\section*{Leapfrog plasma oscillations when the magnetic force is kept}

Cold plasma oscillations advanced by the leapfrog scheme with time step $\Delta t$ obey
\begin{equation}
\sin\frac{\omega\Delta t}{2}=\frac{\omega_p\Delta t}{2}.
\label{eq:cold}
\end{equation}
They stay bounded for $\omega_p\Delta t<2$, and for small steps their frequency is too high by the fraction $(\omega_p\Delta t)^2/24$. The derivation assumes that no magnetic force acts on the electrons. A magnetron plasma has a magnetic field, so this page drops that assumption. Two things follow. In a weak field that is not parallel to the oscillation, the frequency rises, to leading order, in proportion to $B^2$. The stability limit stays where it was.

\subsection*{Premises and notation}

All frequencies are angular frequencies, and equations are in SI units. The electron has charge $-e$ and mass $m$. The plasma has uniform density $n$, immobile ions, no collisions and no thermal spread of electron velocities. The electric field is electrostatic and follows from Gauss's law without grid error. The magnetic field $B$ is uniform and constant. We write
\begin{equation}
\omega_p^2=\frac{ne^2}{\varepsilon_0 m},\qquad
\omega_c=\frac{eB}{m},\qquad
a=\frac{\omega_p\Delta t}{2},\qquad
b=\frac{\omega_c\Delta t}{2}.
\end{equation}
The half phase advance per step is $\theta=\omega\Delta t/2$, with $s=\sin\theta$ and $c=\cos\theta$.

\subsection*{Where the assumption enters}

Let plane sheets of electrons be displaced along $x$ by $\xi$, without overtaking one another. A displaced sheet uncovers the ion charge $en\xi$ per unit area behind it. Gauss's law then gives the field $E=en\xi/\varepsilon_0$ at the sheet, and the electric acceleration is $-\omega_p^2\xi$.

Leapfrog stores positions at whole steps and velocities at half steps:
\begin{equation}
\frac{v_x^{n+1/2}-v_x^{n-1/2}}{\Delta t}=-\omega_p^2\xi^n,\qquad
\frac{\xi^{n+1}-\xi^n}{\Delta t}=v_x^{n+1/2}.
\label{eq:unmag}
\end{equation}
The first equation contains the assumption: its right side depends on position alone. Eliminating the velocity gives
\begin{equation}
\xi^{n+1}-2\xi^n+\xi^{n-1}=-4a^2\xi^n .
\end{equation}
For $\xi^n\propto e^{-i\omega n\Delta t}$ the left side is $-4s^2\xi^n$. Hence $s^2=a^2$, which is Eq.~(\ref{eq:cold}). Inverting it for small $a$ gives $\theta=a+a^3/6+\dots$, and therefore the fraction $a^2/6=(\omega_p\Delta t)^2/24$.

A magnetic force depends on velocity. It is needed at the whole step $n$, where leapfrog stores no velocity. The scheme must therefore say how that velocity is formed, and the choice affects the result.

\subsection*{The scheme with a magnetic field}

Take $B$ along $z$, perpendicular to the displacement. The magnetic acceleration has components $-\omega_c v_y$ along $x$ and $+\omega_c v_x$ along $y$. We form the velocity at step $n$ as the mean of its two neighbours:
\begin{align}
\frac{v_x^{n+1/2}-v_x^{n-1/2}}{\Delta t}&=-\omega_p^2\xi^n-\omega_c\,\frac{v_y^{n+1/2}+v_y^{n-1/2}}{2},\label{eq:vx}\\
\frac{v_y^{n+1/2}-v_y^{n-1/2}}{\Delta t}&=\omega_c\,\frac{v_x^{n+1/2}+v_x^{n-1/2}}{2}.\label{eq:vy}
\end{align}
This is the Boris scheme. To carry it out, add half of the electric kick, rotate the velocity about $B$, and add the other half. With the kicks removed, the change of velocity is perpendicular to the sum of the old and new velocities and has $b$ times its length. The rotation angle $\phi$ therefore satisfies $\tan(\phi/2)=b$.

The mean of $v_x$ in Eq.~(\ref{eq:vy}) equals $(\xi^{n+1}-\xi^{n-1})/(2\Delta t)$. The equation can thus be summed over steps, and the quantity
\begin{equation}
p=v_y^{n+1/2}-\omega_c\,\frac{\xi^{n+1}+\xi^n}{2}
\end{equation}
is the same at every step. It is the discrete form of the conserved canonical momentum along $y$, divided by $m$. Using it to remove $v_y$ from Eq.~(\ref{eq:vx}) leaves one equation for the displacement:
\begin{equation}
\xi^{n+1}-2\xi^n+\xi^{n-1}=-4a^2\xi^n
-b^2\left(\xi^{n+1}+2\xi^n+\xi^{n-1}\right)-\omega_c p\,\Delta t^2 .
\label{eq:rec}
\end{equation}
The constant last term moves the centre of oscillation to $-\omega_c p/(\omega_p^2+\omega_c^2)$ and leaves the frequency alone.

The two restoring forces are sampled differently. The electric one uses the displacement at step $n$. The magnetic one uses an average over three steps, with weights $1/4$, $1/2$ and $1/4$. For an oscillation about the centre, this average multiplies the displacement by $(1+\cos\omega\Delta t)/2=c^2$. Equation~(\ref{eq:rec}) becomes
\begin{equation}
s^2=a^2+b^2c^2,
\qquad\text{or}\qquad
s^2=\frac{a^2+b^2}{1+b^2}.
\label{eq:disp}
\end{equation}
At fixed frequencies and $\Delta t\to0$ this gives the upper hybrid frequency, $\omega_h=\sqrt{\omega_p^2+\omega_c^2}$.

\subsection*{The stability limit does not move}

Equation~(\ref{eq:disp}) can be rearranged to
\begin{equation}
1-s^2=\frac{1-a^2}{1+b^2}.
\end{equation}
For $0<a<1$ the value of $s^2$ lies between 0 and 1, so $\omega$ is real and the oscillation is bounded. For $a>1$ we have $s^2>1$, and no real frequency exists. The limit is again $\omega_p\Delta t<2$, for any strength of the perpendicular field.

The reason is visible at the limit itself. There $\theta=\pi/2$, and the oscillating velocity reverses its sign at each step. Its mean over two neighbouring half steps is zero, so the magnetic force on the oscillation vanishes. Replacing $\omega_p$ by $\omega_h$ in the stability condition would therefore give too short a limit.

Beyond the limit the displacement changes sign at each step and has a solution growing by a factor $e^g$ per step. Setting $e^{-i\omega\Delta t}=-e^g$ turns $s^2$ into $\cosh^2(g/2)$, and
\begin{equation}
\sinh^2\frac g2=\frac{a^2-1}{1+b^2}.
\end{equation}
At a given $a>1$ the field slows the growth without preventing it.

\subsection*{First correction to the frequency}

Keep $a$ fixed between 0 and 1 and expand Eq.~(\ref{eq:disp}) to first order in $b^2$:
\begin{equation}
s^2=a^2+b^2(1-a^2)+O(b^4).
\end{equation}
A small change $\delta\theta$ changes $s^2$ by $2sc\,\delta\theta$. At zeroth order $s=a$ and $c=\sqrt{1-a^2}$, so
\begin{equation}
\delta\theta=\frac{b^2}{2a}\sqrt{1-a^2}.
\end{equation}
Since $\delta\omega=2\delta\theta/\Delta t$, the correction to the frequency of the leapfrog oscillation is
\begin{equation}
\boxed{\;
\frac{\delta\omega}{\omega_p}=\frac{\omega_c^2}{2\omega_p^2}
\sqrt{1-\left(\frac{\omega_p\Delta t}{2}\right)^2}\;}
\label{eq:shift}
\end{equation}
to first order in $\omega_c^2/\omega_p^2$. As $\Delta t\to0$ it tends to $\omega_c^2/(2\omega_p^2)$, the first term in the expansion of $\omega_h/\omega_p-1$. This part is physical, and a shorter step does not remove it. The square root describes how the time step weakens the magnetic shift, and it vanishes at the stability limit.

\subsection*{The time-step error in the field}

The numerical error must be measured from the true frequency $\omega_h$, not from $\omega_p$. Equation~(\ref{eq:disp}) gives
\begin{equation}
\tan\theta=\sqrt{\frac{a^2+b^2}{1-a^2}} .
\end{equation}
Let $q=\sqrt{a^2+b^2}=\omega_h\Delta t/2$. For small steps the right side is $q(1+a^2/2)$, up to terms of relative order $\Delta t^4$, and the inverse tangent subtracts one third of the cube. Hence
\begin{equation}
\theta=q\left(1+\frac{a^2}{2}-\frac{q^2}{3}+\dots\right)
=q\left(1+\frac{a^2-2b^2}{6}+\dots\right),
\end{equation}
and therefore
\begin{equation}
\frac{\omega}{\omega_h}-1=\frac{(\omega_p^2-2\omega_c^2)\,\Delta t^2}{24}+O(\Delta t^4).
\label{eq:steperr}
\end{equation}
Without a field this is the familiar $(\omega_p\Delta t)^2/24$. The electric part makes the oscillation too fast, and the magnetic part makes it too slow. The leading error vanishes at $\omega_c=\omega_p/\sqrt2$ and is negative in stronger fields.

One variant of the scheme rotates the velocity by the angle $\omega_c\Delta t$ instead of $2\arctan b$. This replaces $b$ by $\tan b$ in Eq.~(\ref{eq:disp}), so that
\begin{equation}
s^2=a^2\cos^2 b+\sin^2 b .
\end{equation}
For $\cos b\neq0$, the condition $s^2<1$ is still $a<1$. Expanding as before gives the leading error
\begin{equation}
\frac{\omega}{\omega_h}-1=\frac{\omega_p^2(\omega_p^2-\omega_c^2)\,\Delta t^2}{24\,\omega_h^2}+O(\Delta t^4).
\end{equation}
The two schemes thus have the same limit in $\omega_p\Delta t$ but different frequency errors. The calculations below use the mean-velocity scheme.

\subsection*{Oscillations at an angle to the field}

Let the displacement direction that produces charge make an angle $\psi$ with $B$. The electric force points along this direction. Its component along $B$ drives unmagnetised motion, while its perpendicular component drives motion with the gyration term. Adding the two responses gives
\begin{equation}
1=a^2\left(\frac{\cos^2\psi}{s^2}+\frac{\sin^2\psi}{s^2-b^2c^2}\right).
\label{eq:oblique}
\end{equation}
On the branch with $s\to a$ as $b\to0$, the first-order expansion is $s^2=a^2+b^2(1-a^2)\sin^2\psi$. The shift in Eq.~(\ref{eq:shift}) is therefore multiplied by $\sin^2\psi$. It is largest across the field and zero along it.

The stability limit also survives. With $u=s^2$, Eq.~(\ref{eq:oblique}) becomes $P(u)=0$, where
\begin{equation}
P(u)=(1+b^2)u^2-(a^2+b^2+a^2b^2\cos^2\psi)u+a^2b^2\cos^2\psi .
\end{equation}
Take $0<\psi<\pi/2$, $a>0$ and $b>0$. Then $P(0)>0$, and at $u_*=b^2/(1+b^2)$ we find $P(u_*)=-a^2u_*\sin^2\psi<0$. Finally, $P(1)=1-a^2$. For $a<1$ there are two distinct roots between 0 and 1, hence two bounded oscillations. For $a>1$ one root exceeds 1 and its oscillation grows. At $\psi=0$ the electric oscillation separates from the gyration and obeys Eq.~(\ref{eq:cold}). The limit is thus $\omega_p\Delta t<2$ at every angle.

\subsection*{Size in a magnetron plasma}

Consider a model plasma above a copper target, with an assumed electron density of 10¹⁷ m$^{-3}$ and an assumed magnetic field of 30 mT parallel to the target. The electrons oscillate along the target normal, so $\psi=\pi/2$. The assumed time step is 10 ps. No property of copper enters these equations.

The plasma frequency is 17.8 ns$^{-1}$ and the cyclotron frequency is 5.28 ns$^{-1}$, with ratio $\omega_c/\omega_p=$ 0.296. The stability limit is $\Delta t<$ 112 ps, with or without the field. Using $\omega_h$ by mistake would give 108 ps.

Here $\omega_p\Delta t=$ 0.178. The unmagnetised formula gives a step error of 0.133\,\%. The magnetic correction from Eq.~(\ref{eq:shift}) is 4.36\,\% of $\omega_p$, or 33 times that error.

The table repeats the calculation for two further assumed fields. The first-order shift comes from Eq.~(\ref{eq:shift}). The full shift is the difference between the frequencies from Eqs.~(\ref{eq:disp}) and~(\ref{eq:cold}), divided by $\omega_p$. The last column is the leading step error relative to $\omega_h$, from Eq.~(\ref{eq:steperr}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$B$ (mT) & $\omega_c/\omega_p$ & First-order shift (\%) & Full shift (\%) & Step error (\%)\\
\hline
10 & 0.0986 & 0.484 & 0.483 & 0.130\\
30 & 0.296 & 4.36 & 4.26 & 0.109\\
60 & 0.592 & 17.4 & 16.1 & 0.0398\\
\hline
\end{tabular}
\end{center}

The distinction matters when a test run is used to check the time step. At 30 mT the simulated frequency lies 4.40\,\% above $\omega_p$. If this whole excess were assigned to the unmagnetised step error, the formula $(\omega_p\Delta t)^2/24$ would return $\omega_p\Delta t=$ 1.03 instead of the actual 0.178. Comparing the run with $\omega_h$ removes the physical shift and leaves the numerical error of Eq.~(\ref{eq:steperr}).

The frequencies with and without a field differ at small time steps and meet at the common stability limit $\omega_p\Delta t=2$. The curves show $\omega/\omega_p$ from Eqs.~(\ref{eq:disp}) and~(\ref{eq:cold}) for perpendicular fields of 60 mT and 30 mT and for no field, with the electron density held at 10¹⁷ m$^{-3}$.

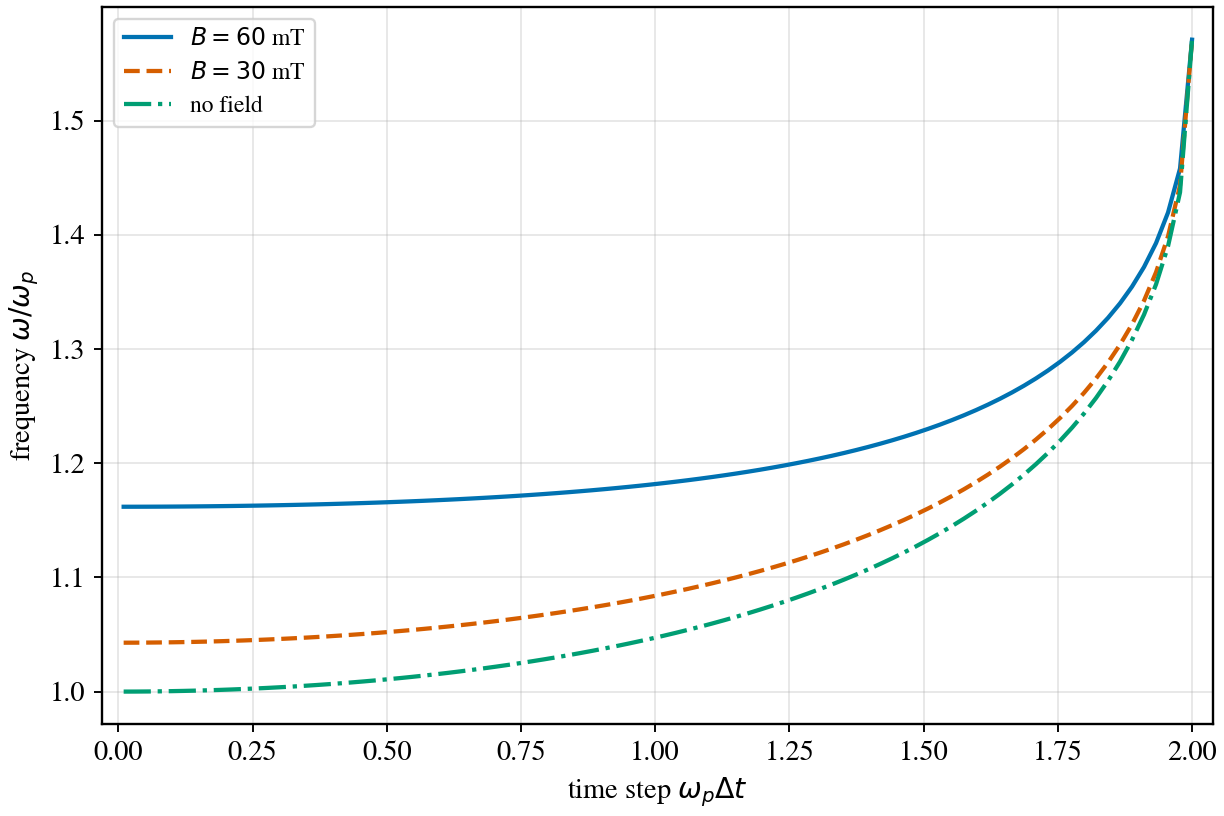

